# Radical transmission of a long showerhead hole: comments in the margin

The line under comment reads: *a long hole of length $L$ and diameter $d$, whose wall destroys a radical with probability $g$ per impact, transmits the fraction*

$$T=\frac{q}{\sinh q},\qquad q=\frac{L}{d}\sqrt{3g},$$

*of what the same hole would transmit with $g=0$.*

Premises for all comments: the hole is a straight circular cylinder with $L\gg d$. Radicals collide with the wall and not with other gas particles inside the hole. Wall and gas share one temperature $\Theta$. A radical that survives an impact leaves diffusely, with the Maxwell distribution of the wall temperature. A radical that is lost recombines and does not return as a radical. The probability $g$ is small and the same at every point of the wall. The axis $z$ runs from the inlet ($z=0$) to the outlet ($z=L$), and the flow is steady. The mean speed is $\bar v=\sqrt{8k_BΘ/(\pi m)}$ for a radical of mass $m$.

## 1. Beside "impacts on the wall": where the quarter comes from

**Problem.** A gas of density $n$ has an isotropic velocity distribution with mean speed $\bar v$. Find the number of particles that cross a unit area per unit time within a solid angle $d\Omega$ at angle $\theta$ to its normal, and the total crossing to one side.

**Solution.** The share of particles with directions in $d\Omega$ is $d\Omega/(4\pi)$. A particle of speed $v$ approaches the area with normal speed $v\cos\theta$. Averaging over speeds gives

$$d\Gamma=\frac{n\bar v}{4\pi}\cos\theta\,d\Omega .$$

With $d\Omega=2\pi\sin\theta\,d\theta$ and $0\le\theta\le\pi/2$,

$$\Gamma=\frac{n\bar v}{2}\int_0^{\pi/2}\cos\theta\sin\theta\,d\theta=\frac{n\bar v}{4}.$$

The same formula labels a wall that emits diffusely. If radicals leave it at the rate $\Gamma_{\rm out}$ per area, define $n$ by $\Gamma_{\rm out}=n\bar v/4$. From here on, $n(z)$ is this emission density. It gives a meaning to "the density at $z$" even though the particles found at $z$ come from different parts of the wall.

## 2. Beside "Knudsen diffusion": why the coefficient is $d\bar v/3$

**Problem.** Let $n(z)$ be linear over the flights that carry the flow. Find the net flux $J$ per area of cross-section.

**Solution.** Take a point in the cross-section at $z$ and a radical that passes it with polar angle $\theta$ to the axis and azimuth $\varphi$. Trace the radical back to the wall. If the wall lies at the transverse distance $\rho$ in the backward direction, the radical started at

$$z'=z-\rho\cot\theta .$$

Without collisions the intensity per solid angle is unchanged along the flight, so it carries the emission density $n(z')=n(z)-n'\rho\cot\theta$. The flow through the whole cross-section of area $A=\pi d^2/4$ is

$$AJ=\frac{\bar v}{4\pi}\int dA\int_0^{2\pi}d\varphi\int_0^{\pi}\left[n(z)-n'\rho\cot\theta\right]\cos\theta\sin\theta\,d\theta .$$

The term with $n(z)$ vanishes, because forward and backward directions cancel. In the other term $\cot\theta\cos\theta\sin\theta=\cos^2\theta$, whose integral is $\pi/2$. Hence

$$AJ=-\frac{\bar v\,n'}{8}\int dA\int_0^{2\pi}\rho\,d\varphi .$$

The remaining integral is geometry. Fix $\varphi$ and cut the circle of radius $R=d/2$ into parallel chords of length $c(y)=2\sqrt{R^2-y^2}$. Along one chord $\rho$ runs from 0 to $c$, which contributes $c^2/2$. Therefore

$$\int\rho\,dA=\int_{-R}^{R}2(R^2-y^2)\,dy=\frac{8R^3}{3}.$$

Every azimuth gives the same value, so the double integral is $16\pi R^3/3$. Division by $A=\pi R^2$ yields

$$J=-\frac{2R\bar v}{3}\,n'=-D_K\,n',\qquad D_K=\frac{d\,\bar v}{3}.$$

The diameter stands where a gas-phase diffusion coefficient would have a mean free path: flights end at the wall.

## 3. Beside "small $g$": the sink term and its two uses of smallness

**Problem.** Set up the balance of radicals in a slice of the hole and find the length over which $n$ varies.

**Solution.** Let $\Gamma_{\rm in}$ be the impact rate per wall area. A fraction $1-g$ survives and leaves again, so

$$\Gamma_{\rm out}=(1-g)\,\Gamma_{\rm in}=\frac{n\bar v}{4}.$$

The loss per wall area is

$$g\,\Gamma_{\rm in}=\frac{g}{1-g}\,\frac{n\bar v}{4}\;\to\;\frac{g\,n\bar v}{4}$$

to first order in $g$. This is the first use of smallness.

A slice of thickness $dz$ has the wall area $\pi d\,dz$ and the volume $(\pi d^2/4)\,dz$, hence the wall area $4/d$ per volume. In the steady state

$$-\frac{dJ}{dz}=\frac4d\,\frac{g\,n\bar v}{4}=\frac{g\bar v}{d}\,n .$$

Insert $J=-D_Kn'$:

$$n''=\frac{g\bar v/d}{d\bar v/3}\,n=\frac{3g}{d^2}\,n=\frac{n}{\ell^2},\qquad \ell=\frac{d}{\sqrt{3g}} .$$

The mean speed has cancelled. It sets the pace of the diffusion and the pace of the wall impacts in the same proportion. The factor 3 under the root is the 3 of $D_K$, while the 4 of the area-to-volume ratio has cancelled the 4 of the impact rate.

The second use of smallness is in Problem 2, where $n$ was taken as linear over typical flights. Those flights span lengths of order $d$, so the premise asks for $\ell\gg d$, which means $\sqrt{3g}\ll1$. This is a stricter demand than $g\ll1$, since a root of a small number is larger than the number.

## 4. Beside "transmission": three ratios that are easily confused

**Problem.** The emission density is $n_0$ at the inlet and negligible at the outlet. Find the profile, the outlet flux relative to the inert hole, and the outlet flux relative to the inlet flux of the same hole.

**Solution.** With $q=L/\ell=(L/d)\sqrt{3g}$, the solution of $n''=(q/L)^2n$ that meets $n(0)=n_0$ and $n(L)=0$ is

$$n(z)=n_0\,\frac{\sinh\left[q(1-z/L)\right]}{\sinh q}.$$

Its flux is

$$J(z)=\frac{D_Kn_0}{L}\,\frac{q\cosh\left[q(1-z/L)\right]}{\sinh q}.$$

For $g=0$ the profile is the straight line $n_0(1-z/L)$ and the flux is $J_0=D_Kn_0/L$ everywhere. Three ratios follow:

$$\frac{J(L)}{J_0}=\frac{q}{\sinh q},\qquad \frac{J(0)}{J_0}=q\coth q,\qquad \frac{J(L)}{J(0)}=\frac1{\cosh q}.$$

The first is the transmission $T$ of the line under comment. It compares two holes at equal inlet density. The third compares the two ends of one hole. They differ because a recombining wall steepens the profile at the inlet and draws in more radicals than an inert wall does: $q\coth q>1$ for $q>0$, since $\tanh q<q$.

The difference between the end fluxes must equal the wall loss. Integrating the sink gives

$$\frac{g\bar v}{d}\int_0^L n\,dz=\frac{D_Kn_0}{L}\,q\,\frac{\cosh q-1}{\sinh q}=J(0)-J(L),$$

so the balance closes.

## 5. Beside "negligible outlet density": how a flux leaves where the density is zero

**Problem.** Replace $n(L)=0$ by the closure $J(L)=n(L)\bar v/4$: radicals leave the outlet at the one-sided rate of Problem 1 and none return. Find the changed transmission and the condition under which the simple form returns.

**Solution.** The closure reads $-D_Kn'(L)=n(L)\bar v/4$, or

$$n(L)=-bL\,n'(L),\qquad b=\frac{4D_K}{\bar vL}=\frac{4d}{3L}.$$

The profile that satisfies it is

$$n(z)=n_0\,\frac{\sinh\left[q(1-z/L)\right]+bq\cosh\left[q(1-z/L)\right]}{\sinh q+bq\cosh q}.$$

The outlet flux is $J_0\,q/(\sinh q+bq\cosh q)$. The inert hole with the same closure carries $J_0/(1+b)$. The ratio is

$$T_b=\frac{(1+b)\,q}{\sinh q+bq\cosh q}=\frac{q}{\sinh q}\cdot\frac{1+b}{1+bq\coth q}.$$

The last factor lies below 1, because $q\coth q>1$. It tends to 1 when $bq\coth q\ll1$. For $q$ of order one this is the condition $L\gg d$. For large $q$ it becomes $4\sqrt{3g}/3\ll1$, the smallness of $g$ met in Problem 3. Zero density at the outlet is thus the limit in which $n(L)$ is small compared with $n_0$ while its slope stays finite.

## 6. Beside "$g$ and $L/d$": counting impacts, and a floor under $T$

**Problem.** (a) How many times does a radical that gets through the inert hole strike the wall on average? (b) Which radicals escape the law $q/\sinh q$?

**Solution.** (a) In the inert hole the impact rate at $z$ is $n_0(1-z/L)\bar v/4$ per wall area. A diffusing particle at $z$ leaves through the outlet with probability $h(z)$, where $h''=0$, $h(0)=0$ and $h(L)=1$, so $h=z/L$. Impacts made by radicals that will get through, divided by the outflow, give

$$\bar N=\frac{\displaystyle\int_0^L\pi d\,\frac{n_0\bar v}{4}\left(1-\frac zL\right)\frac zL\,dz}{\displaystyle\frac{\pi d^2}{4}\,\frac{D_Kn_0}{L}}=\frac{L^2}{2d^2}.$$

The count grows as the square of $L/d$, as for a random walk. A radical with $N$ impacts survives with probability $(1-g)^N$, so to first order in $g$ the transmission must be $1-g\bar N$. The formula agrees:

$$\frac{q}{\sinh q}=1-\frac{q^2}{6}+\dots=1-\frac{gL^2}{2d^2}+\dots$$

This route reaches the factor 3 in $q^2$ without solving the equation with a sink.

(b) Radicals that fly from inlet to outlet without touching the wall survive at any $g$. The inlet sends $n_0\bar v/4$ per area into the hole with the cosine law. Of this, the fraction $A/(\pi L^2)=d^2/(4L^2)$ hits the distant outlet directly. Relative to the inert flux,

$$\frac{(n_0\bar v/4)\,d^2/(4L^2)}{n_0\bar vd/(3L)}=\frac{3d}{16L}.$$

The diffusion result therefore needs a further premise: $q/\sinh q\gg 3d/(16L)$. At fixed $L/d$ this bounds $q$ from above, because $q/\sinh q$ falls towards zero while the direct share stays.

## 7. Beside "independent of mass and temperature": H atoms through a stainless steel plate

**Problem.** Hydrogen atoms pass a stainless steel plate through holes of diameter 0.5 mm and length 10 mm. Plate and gas are at 400 K, the pressure is 1 Pa, and the H density at the inlet is 2 × 10¹⁸ m$^{-3}$. The recombination probability is an assumed parameter, $g=$ 0.003, so the results are those of a model plate. For gas collisions take H$_2$ as the partner, with an assumed hard-sphere cross-section of 3 × 10⁻¹⁹ m$^2$. The mass of H is 1.008 amu.

(a) Check the premises. (b) Find the transmission and the outflow per hole. (c) Repeat for deuterium atoms (2.014 amu) at 600 K with the same $g$ and inlet density, again without gas collisions in the hole. (d) At which $g$ would the transmission be one half?

**Solution.** (a) The total density is $N_t=p/(k_BΘ)$. Two Maxwellian gases at one temperature have the mean relative speed $\bar v\sqrt{1+m_{\rm H}/m_{\rm H_2}}$, with the mass ratio 1/2. The mean free path of H is

$$\lambda=\frac{1}{N_t\sigma\sqrt{3/2}},$$

which gives 15.0 mm, or 30.1 hole diameters. Flights inside the hole thus end mainly at the wall. The hole is 20 diameters long, and the decay length $\ell$ is 10.5 diameters.

(b) The parameter and the transmission are

$$q=\frac Ld\sqrt{3g},\qquad T=\frac q{\sinh q},$$

with the values $q=$ 1.90 and $T=$ 0.582. The direct share $3d/(16L)$ is 0.00937, less than a tenth of $T$, so the premise of Problem 6 is met. The outlet closure of Problem 5 gives $T_b=$ 0.548 in place of $T$.

Up to which recombination probability can the diffusion result be trusted for this hole? The plot shows $T$ and $T_b$ against $g$ at the fixed ratio $L/d=$ 20, together with the direct share. The model plate lies well above the direct share, but $T$ falls steeply at larger $g$ and meets it at $g=$ 0.045, so the diffusion result already fails as $g$ approaches this value.

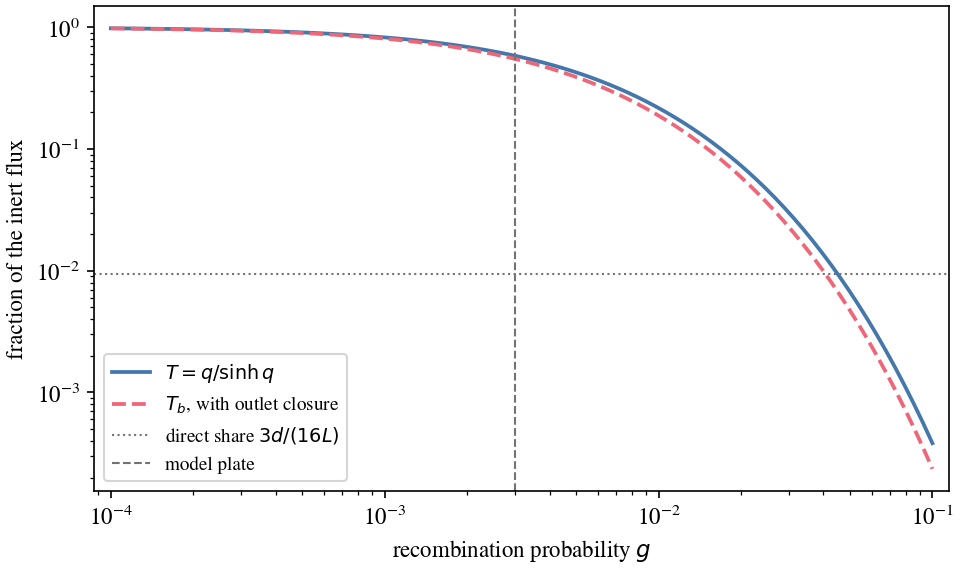

The mean speed is 2900 m/s and $D_K$ is 0.483 m$^2$/s. An inert hole would pass $AD_Kn_0/L=$ 1.90 × 10¹³ atoms per second. The recombining hole passes 1.10 × 10¹³ atoms per second.

Of the atoms that enter as net inflow, the fraction $1/\cosh q=$ 0.293 reaches the outlet. This is the third ratio of Problem 4 and must not be quoted as $T$.

The average impact count of Problem 6 is 200. If every transmitted atom had this count, the survival would be $(1-g)^{\bar N}=$ 0.548, which lies below $T$. The reason is the spread of $N$: $(1-g)^N$ is a convex function of $N$, so its average exceeds its value at the average count. Atoms with few impacts gain more than atoms with many impacts lose.

(c) The mean speed changes by the factor 0.866, and with it the flux of the inert hole. The parameter $q$ is the root of the sink rate over the diffusion coefficient, times $L$:

$$q=L\sqrt{\frac{g\bar v/d}{d\bar v/3}} .$$

Both rates carry the same factor $\bar v$, so $q$ and $T$ keep the values of part (b). The independence holds for the ratio $T$ at fixed $g$, not for the flow. If $g$ itself depends on temperature or isotope, $T$ follows it through $q$.

(d) The series of $\sinh q/q$ has positive coefficients, so $q/\sinh q$ falls steadily with $q$ and takes the value 1/2 once, at $q_{1/2}=$ 2.18. Solving for $g$,

$$g_{1/2}=\frac{q_{1/2}^2}{3}\left(\frac dL\right)^2,$$

which is 0.00395 for this hole. At fixed $d$, a plate of half the thickness reaches the same transmission with four times this $g$.